# Radial oxidant profile between stacked wafers

**The result under comment.** Two coaxial wafers of radius $R$ face each other across a gas gap of width $s$. Each facing surface consumes the oxidant at first order with constant $k$. The concentration averaged across the gap is

$$\frac{\bar C(r)}{\bar C(R)}=\frac{I_0(\varphi r/R)}{I_0(\varphi)},\qquad \varphi^2=\frac{2kR^2}{Ds},$$

and for small $\varphi$ the fractional deficit at the centre is $\varphi^2/4$.

**Conventions.** $C(r,z)$ is the number of oxidant molecules per volume, $r$ is the distance from the axis, and the surfaces lie at $z=\pm s/2$. The flux from the gas into a surface, per area and time, is $kC_w$, where $C_w$ is the concentration at that surface. $I_n$ and $K_n$ are modified Bessel functions. The premises are a steady state, axial symmetry, uniform temperature and pressure, constant $D$, no forced flow in the gap and no reaction in the gas. Until Comment 6 the oxidant flux is taken as $-D\nabla C$.

## Comment 1, beside "$2k$": what the factor 2 counts

**Problem.** Derive the radial equation for $\bar C(r)=\frac1s\int_{-s/2}^{s/2}C\,dz$. Find which concentration multiplies $k$, and what replaces $2k$ if the two surfaces have different constants.

**Solution.** In the gap the steady diffusion equation reads

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial C}{\partial r}\right)+\frac{\partial^2C}{\partial z^2}=0 .$$

Multiply by $D$ and integrate over $z$. The first term becomes $Ds\,\frac1r(r\bar C')'$. The second becomes the difference of $D\,\partial C/\partial z$ between the two surfaces.

At $z=+s/2$ the flux into the surface is $-D\,\partial C/\partial z=k_1C_{w1}$. At $z=-s/2$ the inward direction of the surface is $-z$, so $+D\,\partial C/\partial z=k_2C_{w2}$. The difference is therefore $-k_1C_{w1}-k_2C_{w2}$, and

$$Ds\,\frac1r\frac{d}{dr}\left(r\frac{d\bar C}{dr}\right)=k_1C_{w1}+k_2C_{w2}.$$

For equal surfaces the right side is $2kC_w$. The 2 counts reacting surfaces per gap.

The constant multiplies the wall concentration $C_w$, not the average $\bar C$. Setting $C_w=\bar C$ is a separate step, called the closure here. With it, unequal surfaces replace $2k$ by $k_1+k_2$, and one inert surface halves $\varphi^2$.

## Comment 2, beside "averaged across the gap": when the wall value may be replaced by the average

**Problem.** For equal surfaces, find a solution that separates in $r$ and $z$. Use it to obtain $C_w/\bar C$ and the correction to $\varphi^2$.

**Solution.** Try $C=A\,I_0(qr)\cos(qz)$. The radial part of the Laplacian gives $+q^2C$ and the axial part gives $-q^2C$, so the diffusion equation holds. The condition at $z=s/2$ is

$$Dq\sin\frac{qs}{2}=k\cos\frac{qs}{2}.$$

With $y=qs/2$ and the transverse Biot number $\beta=ks/(2D)$ this becomes

$$y\tan y=\beta .$$

Take the root in $0<y<\pi/2$. The average of $\cos(qz)$ over the gap is $\sin y/y$, and its wall value is $\cos y$. Hence

$$\frac{C_w}{\bar C}=y\cot y=\frac{y^2}{\beta}.$$

Because $\tan y>y$ in this interval, $y^2<\beta$ and the wall value lies below the average. For small $\beta$, the series $y\tan y=y^2+y^4/3+\dots$ inverts to $y^2=\beta-\beta^2/3+\dots$, so that

$$\frac{C_w}{\bar C}=1-\frac{\beta}{3}+\dots,\qquad q^2R^2=\varphi^2\left(1-\frac{\beta}{3}+\dots\right).$$

The closure thus requires small $\beta$, which is a different condition from small $\varphi$. The two numbers are linked by

$$\varphi^2=4\beta\,\frac{R^2}{s^2}.$$

If $R\gg s$, a gap can have a small $\beta$ and still a large $\varphi$. The Bessel profile then applies while the estimate $\varphi^2/4$ does not.

## Comment 3, beside "$\bar C(R)$": which profile across the gap is meant at the edge

**Problem.** The solution of Comment 2 varies as $\cos(qz)$ at the wafer edge. Suppose instead that the surrounding gas fixes a uniform value $C_R$ at $r=R$ for every $z$. Show that the centre deficit to first order in $\beta$, at fixed $R/s$, is unchanged.

**Solution.** The equation $y\tan y=\beta$ has one root $y_n$ in each interval $n\pi<y<n\pi+\pi/2$, with $n=0,1,2,\dots$ The functions $\cos(2y_nz/s)$ are orthogonal and complete for even functions on the gap, since they solve a Sturm–Liouville problem. Expanding the uniform edge value in them and averaging over $z$ gives

$$\frac{\bar C(r)}{C_R}=\sum_{n=0}^{\infty}w_n\frac{I_0(2y_nr/s)}{I_0(2y_nR/s)},\qquad w_n=\frac{2(\sin y_n/y_n)^2}{1+\sin(2y_n)/(2y_n)} .$$

Each $w_n$ is positive, and setting $r=R$ shows that they add up to 1. Expansion of $w_0$ for small $y_0$ gives $w_0=1-y_0^4/45+\dots$, so

$$1-w_0=\frac{\beta^2}{45}+\dots$$

All higher terms together carry this weight. At the centre each of them is divided by $I_0(2y_nR/s)$, which exceeds $I_0(2\pi R/s)$. The average at the centre is therefore bracketed:

$$\frac{w_0}{I_0(2y_0R/s)}<\frac{\bar C(0)}{C_R}<\frac{w_0}{I_0(2y_0R/s)}+\frac{1-w_0}{I_0(2\pi R/s)} .$$

The edge shape enters at order $\beta^2$. To first order, $I_0(2y_0R/s)=1+\beta R^2/s^2$, and the deficit is $\beta R^2/s^2=\varphi^2/4$ for either edge profile.

## Comment 4, beside "$I_0$": why the second solution is absent

**Problem.** With $\rho=r/R$, $f=\bar C(r)/\bar C(R)$ and the closure, solve

$$\frac1\rho\frac{d}{d\rho}\left(\rho\frac{df}{d\rho}\right)=\varphi^2f,\qquad f(1)=1 .$$

Give the physical reason for rejecting the second solution, and find the mean of $f$ over the wafer area.

**Solution.** Insert $f=\sum_n a_n\rho^{2n}$. The operator on the left turns $\rho^{2n}$ into $4n^2\rho^{2n-2}$, so $4n^2a_n=\varphi^2a_{n-1}$ and

$$f=a_0\sum_{n=0}^{\infty}\frac{(\varphi^2\rho^2/4)^n}{(n!)^2}=a_0I_0(\varphi\rho).$$

The second independent solution is $K_0(\varphi\rho)$. Suppose $\bar C$ contained a term $bK_0(\varphi\rho)$. The number of molecules crossing a cylinder of radius $r$ outwards per time would then include

$$-2\pi rsD\,\frac{d}{dr}\,bK_0(\varphi r/R)=2\pi sDb\,\frac{\varphi r}{R}K_1\!\left(\frac{\varphi r}{R}\right)\;\longrightarrow\;2\pi sDb\qquad(r\to0),$$

because $xK_1(x)\to1$ as $x\to0$. This is a line source of oxidant on the axis. No such source exists, so $b=0$. The edge condition gives $a_0=1/I_0(\varphi)$, hence

$$f(\rho)=\frac{I_0(\varphi\rho)}{I_0(\varphi)} .$$

The area mean follows from an overall balance. The inflow through the edge is $2\pi RsD\,\bar C'(R)=2\pi sD\,\bar C(R)\,\varphi I_1(\varphi)/I_0(\varphi)$. The consumption on both surfaces is $2k\pi R^2\bar C(R)\langle f\rangle=\pi\varphi^2Ds\,\bar C(R)\langle f\rangle$. Equating them gives

$$\langle f\rangle=2\int_0^1f\rho\,d\rho=\frac{2I_1(\varphi)}{\varphi I_0(\varphi)} .$$

## Comment 5, beside "$\varphi^2/4$": where the quarter comes from, and on which side it errs

**Problem.** Write the centre deficit $\delta=1-f(0)$ as an integral over the consumption. Obtain the small-$\varphi$ value, its next term, and bounds that hold for every $\varphi>0$.

**Solution.** One integration of the radial equation from the axis gives

$$\rho f'(\rho)=\varphi^2\int_0^\rho\rho'f(\rho')\,d\rho' .$$

Divide by $\rho$, integrate from 0 to 1 and exchange the order of integration. The inner integral is $\int_{\rho'}^1d\rho/\rho=\ln(1/\rho')$, so

$$\delta=\varphi^2\int_0^1\rho\ln\frac1\rho\;f(\rho)\,d\rho .$$

For small $\varphi$ put $f=1$ under the integral. Since $\int_0^1\rho\ln(1/\rho)\,d\rho=1/4$, the deficit is $\varphi^2/4$.

For the bounds let $t=\varphi^2/4$. The series $I_0(\varphi)=\sum t^n/(n!)^2$ has positive terms, each no larger than $t^n/n!$. Therefore $1+t<I_0(\varphi)<e^t$, and $\delta=1-1/I_0(\varphi)$ obeys

$$\frac{t}{1+t}<\delta<1-e^{-t}<t .$$

The estimate $\varphi^2/4$ thus overstates the deficit. Expansion of $1/I_0$ gives the next term:

$$\delta=\frac{\varphi^2}{4}-\frac{3\varphi^4}{64}+\dots$$

To first order in $\varphi^2$ the profile is the parabola

$$f(\rho)=1-\frac{\varphi^2}{4}(1-\rho^2),$$

whose area-mean deficit is $\varphi^2/8$, half the centre deficit.

Bounding $I_0(\varphi)$ between $1+t$ and $e^t$, with $t=\varphi^2/4$, confines the centre deficit to the range between the two bounds plotted here against $\varphi$, together with the exact $\delta$ and the estimate $\varphi^2/4$; with the closure, no other parameter enters. The four curves merge at small $\varphi$, and the estimate then rises above both bounds. At $\varphi=2$ it predicts complete depletion at the centre, while the exact deficit is 0.56.

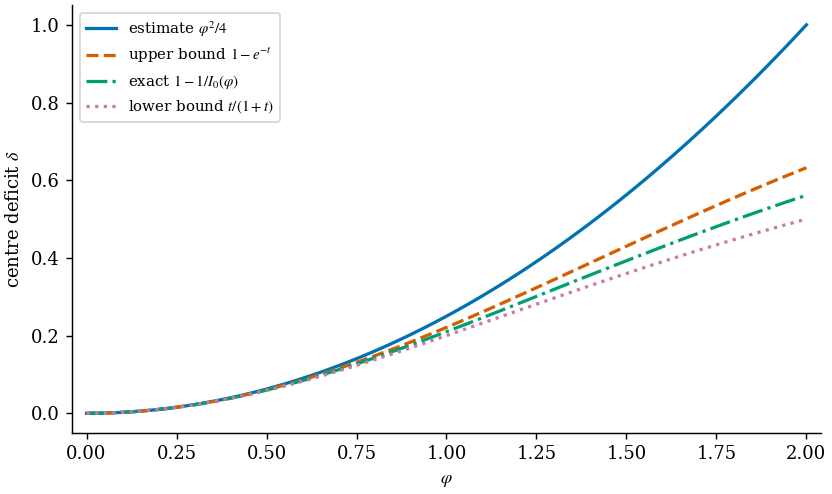

## Comment 6, beside "$D$": oxygen fraction and total pressure

**Problem.** Oxygen is consumed by the wafers and the carrier gas is not. Find how a finite oxygen mole fraction $x_R$ at the edge changes the small-$\varphi$ deficit. Then find how $\varphi^2$ changes with total pressure $p$ at fixed temperature and fixed $k$.

**Solution.** Let $c$ be the total number density and $x$ the oxygen mole fraction. The net motion of the gas carries oxygen too, so the oxygen flux is $\mathbf N=-cD\nabla x+x(\mathbf N+\mathbf N_c)$. In the steady state with an inert, stagnant carrier, $\mathbf N_c=0$ and

$$\mathbf N=-\frac{cD}{1-x}\nabla x .$$

With the closure, the radial balance becomes

$$\frac1\rho\frac{d}{d\rho}\left(\frac{\rho}{1-x}\frac{dx}{d\rho}\right)=\varphi^2x .$$

To first order in $\varphi^2$, put $x=x_R$ on the right and in the factor $1-x$. Integration gives $dx/d\rho=(1-x_R)x_R\varphi^2\rho/2$, and therefore

$$\frac{x_R-x(0)}{x_R}=(1-x_R)\frac{\varphi^2}{4} .$$

The flow towards the surfaces helps the supply and lowers the deficit by the fraction $x_R$. Dilution removes this correction. It does not otherwise enter the relative profile, because at first order $\varphi$ contains no oxygen concentration.

Pressure enters through $D$. In Chapman–Enskog theory the binary diffusion coefficient of a dilute gas at fixed temperature and composition varies as $1/p$. With fixed $k$, $R$ and $s$,

$$\frac{\varphi^2(p_2)}{\varphi^2(p_1)}=\frac{p_2}{p_1} .$$

Low total pressure flattens the profile. A low oxygen fraction at the same total pressure, with the same $k$ and $D$, does not.

## Comment 7: the result applied to a low-pressure stack

**Problem.** Wafers of diameter 300 mm stand 8 mm apart at 1273 K in a carrier gas with 1 % O₂, at a total pressure of 1 Torr. The model assumes $D=$ 1000 cm²/s at this pressure and an effective surface constant $k=$ 0.001 cm/s on both facing surfaces. Find the centre deficit and check the premises. Repeat the calculation at 1 atm with the same $k$, and find what would bring the deficit to 1 %.

**Solution.** *Premises first.* The transverse Biot number is $\beta=$ 4.00 × 10⁻⁷. By Comment 2 the closure changes $\varphi^2$ by the fraction $\beta/3=$ 1.33 × 10⁻⁷.

For the continuum description, define a diffusion path $\lambda=3D/\bar v$ with the mean thermal speed $\bar v=\sqrt{8k_BT/(\pi m)}$ of O₂, whose mass is $m=$ 31.998 amu. This gives $\lambda=$ 0.327 mm, less than a tenth of the spacing. The diffusion law is used on the premise $\lambda\ll s$.

*Profile.* The values of $\varphi^2=2kR^2/(Ds)$ and the deficits are as follows, with $D$ scaled as $1/p$ for the second row.

| Total pressure | $\varphi^2$ | $\varphi^2/4$ | $\delta=1-1/I_0(\varphi)$ |
|---|---|---|---|
| 1 Torr | 5.62 × 10⁻⁴ | 0.0141 % | 0.0141 % |
| 1 atm | 0.427 | 10.7 % | 9.89 % |

At 1 Torr the edge concentration is $x_Rp/(k_BT)=$ 7.59 × 10¹³ cm⁻³, and the centre lies below it by 1.07 × 10¹⁰ cm⁻³. The carrier correction of Comment 6 changes the deficit from 0.0141 % to 0.0139 %.

If each oxide volume takes up the same number of O₂ molecules and $k$ is uniform over the wafer, the local growth rate is proportional to $C_w$. In the solution of Comment 2 the ratio $C_w/\bar C$ does not depend on $r$, so $\delta$ is also the fractional deficit of growth rate at the centre.

*Margin.* Solving $1-1/I_0(\varphi)=$ 1 % gives $\varphi=$ 0.201. At 1 Torr this requires

$$k=\frac{\varphi^2Ds}{2R^2},$$

which is 0.0716 cm/s. With $k$ kept at its assumed value, the same deficit is reached at a total pressure of 71.6 Torr.

For the assumed $k$ and $D$, the profile at 1 Torr stays within the 1 % limit, and the profile at 1 atm exceeds it. These numbers belong to the model. For another surface constant or diffusion coefficient, the small-$\varphi$ deficit scales as

$$\delta\simeq\frac{kR^2}{2Ds} .$$